\section*{Conformal filling of a tapered trench: margin comments}

\paragraph{The statement.}
A trench has a flat floor of width $b$, and its walls lean outward by an angle $\alpha$ from the vertical. Deposit grows from every surface at the same normal speed $v$. The flat floor shrinks to zero width at the time
\begin{equation}
t_1=\frac{b\cos\alpha}{2v\,(1-\sin\alpha)} ,
\label{t1}
\end{equation}
and from then on the open cross-section ends in a V-shaped notch whose apex rises at
\begin{equation}
v_{\rm a}=\frac{v}{\sin\alpha} .
\label{va}
\end{equation}
The walls meet at one height after another, from the bottom up. The comments below take this statement phrase by phrase.

\paragraph{1. On ``trench'': axes and angles.}
Let $x$ run across the trench and $y$ upward, with the origin at the centre of the floor. The depth is $H$, and $0<\alpha<\pi/2$. The right wall runs from $(b/2,0)$ to $(w/2,H)$, where
\begin{equation}
w=b+2H\tan\alpha
\label{w}
\end{equation}
is the width of the mouth. The left wall is its mirror image. The field, which is the flat surface outside the trench, lies at $y=H$ with $|x|\ge w/2$.

The angle $\alpha$ is measured from the vertical. If a wall is described by its angle $\theta=\pi/2-\alpha$ from the horizontal, then $\sin\alpha$ becomes $\cos\theta$, and the apex speed reads $v/\cos\theta$.

The trench is taken as endless along its length. A step from a point in the opening to a point of the surface can then be stripped of its lengthwise part without leaving the surface, and this shortens the step. The nearest surface point therefore lies in the same cross-section, and the problem is two-dimensional.

\paragraph{2. On ``uniform growth'': what is assumed.}
Let $d(P)$ be the distance from a point $P$ in the opening to the nearest point of the initial surface. The premise of conformal growth is that $P$ is covered at the time
\begin{equation}
T(P)=\frac{d(P)}{v} .
\label{T}
\end{equation}
This contains several assumptions. Growth starts everywhere at $t=0$. The speed $v$ is the same on floor, walls and field, and it depends neither on time nor on curvature. Deposit that is in place neither moves nor changes its volume.

The premise does give a front of normal speed $v$. Follow a point $\mathbf r(t)$ that stays on the front, so that $T(\mathbf r(t))=t$. Differentiation gives $\nabla T\cdot\dot{\mathbf r}=1$, and the normal component of the velocity is
\begin{equation}
\frac{\nabla T}{|\nabla T|}\cdot\dot{\mathbf r}=\frac{1}{|\nabla T|}=\frac{v}{|\nabla d|} .
\end{equation}
Where $d$ is differentiable, $|\nabla d|=1$. By the triangle inequality $d$ cannot change by more than the distance moved, and on the straight line towards the nearest surface point it changes by exactly that distance.

The word ``nearest'' settles what happens at a corner. If floor and wall are each shifted by $vt$, the shifted lines cross, and beyond the crossing each line runs through space that the other front has already covered. The smallest distance keeps the first arrival and discards these pieces.

\paragraph{3. On the distance to a leaning wall.}
A unit vector along the right wall is $(\sin\alpha,\cos\alpha)$. The unit vector perpendicular to it that points into the opening is $\mathbf n=(-\cos\alpha,\sin\alpha)$. Its upward component is positive because the wall leans outward. The distance of $(x,y)$ from the line of the right wall is the projection of $(x-b/2,\,y)$ on $\mathbf n$. With the mirror image and the floor, the three distances are
\begin{eqnarray}
d_0&=&y ,\label{d0}\\
d_{\rm R}&=&\left(\frac b2-x\right)\cos\alpha+y\sin\alpha ,\label{dR}\\
d_{\rm L}&=&\left(\frac b2+x\right)\cos\alpha+y\sin\alpha .\label{dL}
\end{eqnarray}

\paragraph{4. On using endless lines for finite surfaces.}
The floor and the walls are segments, while (\ref{d0})--(\ref{dL}) are distances to full lines. For points in the trench the smallest of the three is nevertheless the true distance:
\begin{equation}
d=\min(d_0,d_{\rm R},d_{\rm L}),\qquad 0\le y\le H .
\label{dmin}
\end{equation}

To prove this, let $C$ be the region in which all three distances are non-negative. It is the trench with its walls continued upward without end. Take $P$ in $C$ at a height $y\le H$, and let $r$ be the smallest of its three distances. A disc of radius $r$ around $P$ crosses none of the three lines, so it lies in $C$, and no boundary point of $C$ is closer to $P$ than $r$. The foot of the perpendicular on the nearest line belongs to this disc, hence to $C$, and it lies on one of the lines. It is therefore a boundary point of $C$ at the distance $r$.

This foot also lies on the real trench surface. If the nearest line is the floor, the foot has height zero. If it is a wall, the foot has height $y-r\sin\alpha\le y\le H$, which is not above the mouth.

The field remains to be considered. A field point is not in the interior of $C$. The straight segment from $P$ to it stays at heights up to $H$ and meets the boundary of $C$ on the way, or at its end. That meeting point belongs to the trench surface and is no farther from $P$ than the field point. The field thus never covers a point below the mouth before the trench surface does, and (\ref{dmin}) is proved.

\paragraph{5. On ``the flat floor shrinks''.}
At time $t$ the front consists of the points with $d=vt$. Its flat part has $y=vt$, and there the walls must not have arrived earlier, so $d_{\rm R}\ge vt$ and $d_{\rm L}\ge vt$. Inserting $y=vt$ into (\ref{dR}) gives
\begin{equation}
\left(\frac b2-x\right)\cos\alpha\ge vt\,(1-\sin\alpha),
\end{equation}
and (\ref{dL}) gives the same with $-x$ in place of $x$. Both together read
\begin{equation}
|x|\le\frac b2-vt\,\frac{1-\sin\alpha}{\cos\alpha} .
\end{equation}
The width of the flat part is twice the right-hand side:
\begin{equation}
\beta(t)=b-2vt\,\frac{1-\sin\alpha}{\cos\alpha} .
\label{beta}
\end{equation}
Setting $\beta(t_1)=0$ yields (\ref{t1}).

The factor $1-\sin\alpha$ comes from two competing effects, which appear when (\ref{beta}) is written as
\begin{equation}
\beta(t)=b+2vt\tan\alpha-\frac{2vt}{\cos\alpha} .
\end{equation}
The rising floor enters a wider part of the trench and gains $2vt\tan\alpha$. The two wall films, each of thickness $vt$ along its normal, have the horizontal thickness $vt/\cos\alpha$ and take away $2vt/\cos\alpha$. Since $\sin\alpha<1$, the loss exceeds the gain, and the floor shrinks at every tilt in the stated range.

\paragraph{6. On the closing height.}
At $t_1$ the floor has risen to $y_1=vt_1$. With $\varphi=\pi/4-\alpha/2$ one has $\cos\alpha=\sin2\varphi$ and $1-\sin\alpha=1-\cos2\varphi=2\sin^2\varphi$, so that
\begin{equation}
\frac{\cos\alpha}{1-\sin\alpha}=\frac{2\sin\varphi\cos\varphi}{2\sin^2\varphi}=\cot\varphi=\tan\left(\frac\pi4+\frac\alpha2\right).
\end{equation}
The closing height is therefore
\begin{equation}
y_1=\frac b2\tan\left(\frac\pi4+\frac\alpha2\right).
\label{y1}
\end{equation}
This form has a direct geometric meaning. Floor and wall enclose the angle $\pi/2+\alpha$ inside the opening. The corner of the front is equally far from both, so it moves along the bisector, which climbs at the angle $\pi/4+\alpha/2$. It reaches the centre line after a horizontal run of $b/2$, at the height $y_1$.

The tangent in (\ref{y1}) is larger than 1 for $\alpha>0$. The floor of a tapered trench therefore survives longer than $b/(2v)$, the time at which the walls of a vertical trench of the same floor width would meet. The floor closes inside the trench if $H>y_1$, and this is a premise from here on.

\paragraph{7. On ``the apex rises''.}
For $t>t_1$ no flat part is left. In the right half, $x\ge0$, (\ref{dR}) and (\ref{dL}) give $d_{\rm R}\le d_{\rm L}$, so the right wall supplies the front. Solving $d_{\rm R}=vt$ for $y$ gives
\begin{equation}
y=y_{\rm a}(t)+x\cot\alpha,\qquad
y_{\rm a}(t)=\frac{vt-\frac b2\cos\alpha}{\sin\alpha} .
\label{ya}
\end{equation}
The left half is the mirror image. The two lines form a V whose sides make the angle $\alpha$ with the vertical, as the original walls do, and whose apex is at $(0,y_{\rm a})$.

It must still be shown that the floor has not covered these points earlier, which requires $y\ge vt$ on the V. The lowest point decides:
\begin{equation}
y_{\rm a}-vt=\frac{vt\,(1-\sin\alpha)-\frac b2\cos\alpha}{\sin\alpha} .
\end{equation}
This is zero at $t=t_1$ and positive afterwards. The same equation shows that the apex starts at the height where the floor vanished, so the position of the bottom does not jump at $t_1$. Its speed does jump, from $v$ to the derivative of (\ref{ya}),
\begin{equation}
\frac{dy_{\rm a}}{dt}=\frac{v}{\sin\alpha},
\end{equation}
which is (\ref{va}).

\paragraph{8. On an apex that outruns the growth.}
The speed $v/\sin\alpha$ exceeds $v$, although every surface grows at $v$. The apex is the crossing point of two moving lines, and no piece of deposit travels with it. Its velocity $(0,\,v/\sin\alpha)$ has the component
\begin{equation}
\mathbf n\cdot\left(0,\frac{v}{\sin\alpha}\right)=\sin\alpha\,\frac{v}{\sin\alpha}=v
\end{equation}
along the normal of the right wall, and by symmetry the same along that of the left wall. The apex thus stays on both fronts while each advances at $v$.

\paragraph{9. On ``one height after another''.}
For a height $y$ between $y_1$ and $H$, the walls meet on the centre line when $y_{\rm a}=y$. By (\ref{ya}) this happens at
\begin{equation}
\tau(y)=\frac{\frac b2\cos\alpha+y\sin\alpha}{v},\qquad
\frac{d\tau}{dy}=\frac{\sin\alpha}{v}>0 .
\label{tau}
\end{equation}
Two different heights thus have two different meeting times. While the apex is at $y_{\rm a}$, the opening at a greater height $y$ in the trench still has the width
\begin{equation}
g=2\,(y-y_{\rm a})\tan\alpha>0 ,
\label{g}
\end{equation}
which follows from (\ref{ya}) by solving for $x$ and doubling. The opening above the apex remains connected to the mouth, and in this model no void is enclosed.

For $\alpha\to0$ the meeting time (\ref{tau}) tends to $b/(2v)$ at every height, $t_1$ tends to the same value, and the apex speed grows without bound. These are three descriptions of one event: parallel walls touch over their whole remaining height at once. Any tilt $\alpha>0$ spreads this event over the time $(H-y_1)\sin\alpha/v$.

\paragraph{10. On the time to fill to the mouth.}
The apex reaches the mouth at $t_{\rm f}=\tau(H)$. With (\ref{w}),
\begin{equation}
t_{\rm f}=\frac{\frac b2\cos\alpha+H\sin\alpha}{v}=\frac{w\cos\alpha}{2v} .
\label{tf}
\end{equation}
The film thickness needed is thus $(w/2)\cos\alpha$, the perpendicular distance from the centre of the mouth to a wall. It is smaller than half the mouth width, because the wall film grows partly upward.

\paragraph{11. On a check by area.}
A front of length $L$ that advances along its normal at $v$ removes open area at the rate $vL$. This tests both stages. Let $A$ be the open area below the mouth. Before $t_1$ it is a trapezium of height $h=H-vt$ and floor width $\beta$, so
\begin{equation}
A=h\,(\beta+h\tan\alpha),\qquad L=\beta+\frac{2h}{\cos\alpha} .
\end{equation}
With $\dot h=-v$ and $\dot\beta=2v\tan\alpha-2v/\cos\alpha$,
\begin{equation}
\dot A=-v\beta-2vh\tan\alpha+h\dot\beta=-v\left(\beta+\frac{2h}{\cos\alpha}\right)=-vL .
\end{equation}
After $t_1$ the open area is a triangle of height $k=H-y_{\rm a}$, with $A=k^2\tan\alpha$ and $L=2k/\cos\alpha$. Since $\dot k=-v/\sin\alpha$,
\begin{equation}
\dot A=-2k\tan\alpha\,\frac{v}{\sin\alpha}=-\frac{2kv}{\cos\alpha}=-vL .
\end{equation}
The fast apex is thus what conservation of area demands.

\paragraph{12. On the notch above the mouth.}
At $t_{\rm f}$ the film on the field stands at $H+vt_{\rm f}$, so a notch remains above the filled trench. Consider a point on the centre line at the height $H+z$. Its distance to the line of a wall is $(w/2)\cos\alpha+z\sin\alpha$, and the foot of the perpendicular lies on the real wall as long as its height does not exceed $H$:
\begin{equation}
z-\left(\frac w2\cos\alpha+z\sin\alpha\right)\sin\alpha\le0
\quad\Longleftrightarrow\quad
z\le\frac w2\tan\alpha .
\end{equation}
Up to this height the apex speed $v/\sin\alpha$ persists. Higher up, the nearest surface points are the two edges of the mouth, and $(vt)^2=(w/2)^2+z^2$. Differentiation gives
\begin{equation}
\frac{dz}{dt}=\frac{v^2t}{z}=v\sqrt{1+\left(\frac{w}{2z}\right)^2} .
\end{equation}
At $z=(w/2)\tan\alpha$ the root equals $\sqrt{1+\cot^2\alpha}=1/\sin\alpha$, so the speed is continuous. From there it falls towards $v$ as $z$ grows.

\paragraph{13. In numbers: electroless cobalt in a contact slot.}
Take a long contact slot with walls tilted by 10$^\circ$ from the vertical, a floor width of 12 nm and a depth of 60 nm. Cobalt is deposited without external current at an assumed uniform speed of 0.05 nm/s. Cobalt enters the model through this speed alone, so the times below are those of the model.

By (\ref{w}) the mouth is 33.2 nm wide. By (\ref{t1}) the flat floor vanishes after
\begin{equation}
t_1=\mbox{143 s},
\end{equation}
at the height $y_1=vt_1=$ 7.15 nm. This is below the mouth, as comment 6 requires. At that moment (\ref{g}) gives an opening of 18.6 nm at the mouth. A vertical slot with the same floor width would have closed over its whole height after 120 s.

The apex then rises at
\begin{equation}
v_{\rm a}=\frac{v}{\sin\alpha}=\mbox{0.288 nm/s},
\end{equation}
which is 5.76 times the growth speed. It covers the remaining 52.8 nm in 184 s and reaches the mouth at $t_{\rm f}=$ 327 s. The film thickness is then 16.3 nm, in agreement with $(w/2)\cos\alpha$ from (\ref{tf}).

Vertical walls meet at a single time over their whole remaining height, whereas tilted walls meet later the higher one looks, as the plot of the covering time $T$ on the centre line shows for a floor width of 12 nm, a depth of 60 nm and a growth speed of 0.05 nm/s. All curves first follow the rising floor, $T=y/v$, and each bends where its floor vanishes. Beyond the bend a larger tilt gives a steeper curve, which means a slower apex and a later arrival at the mouth.

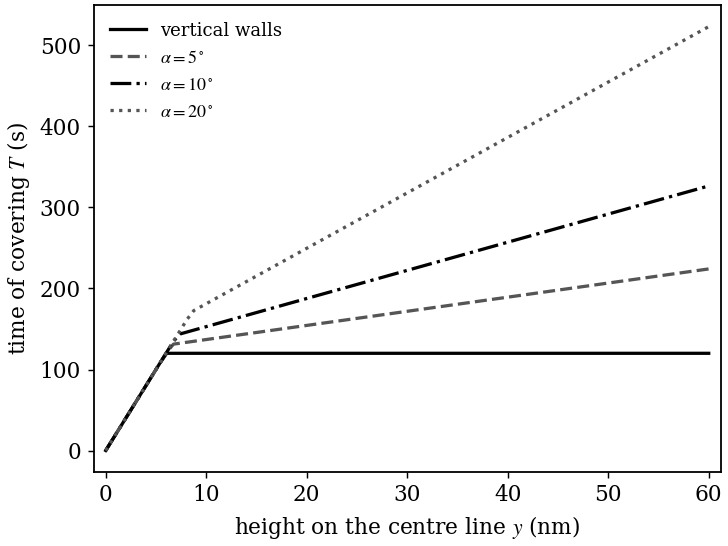

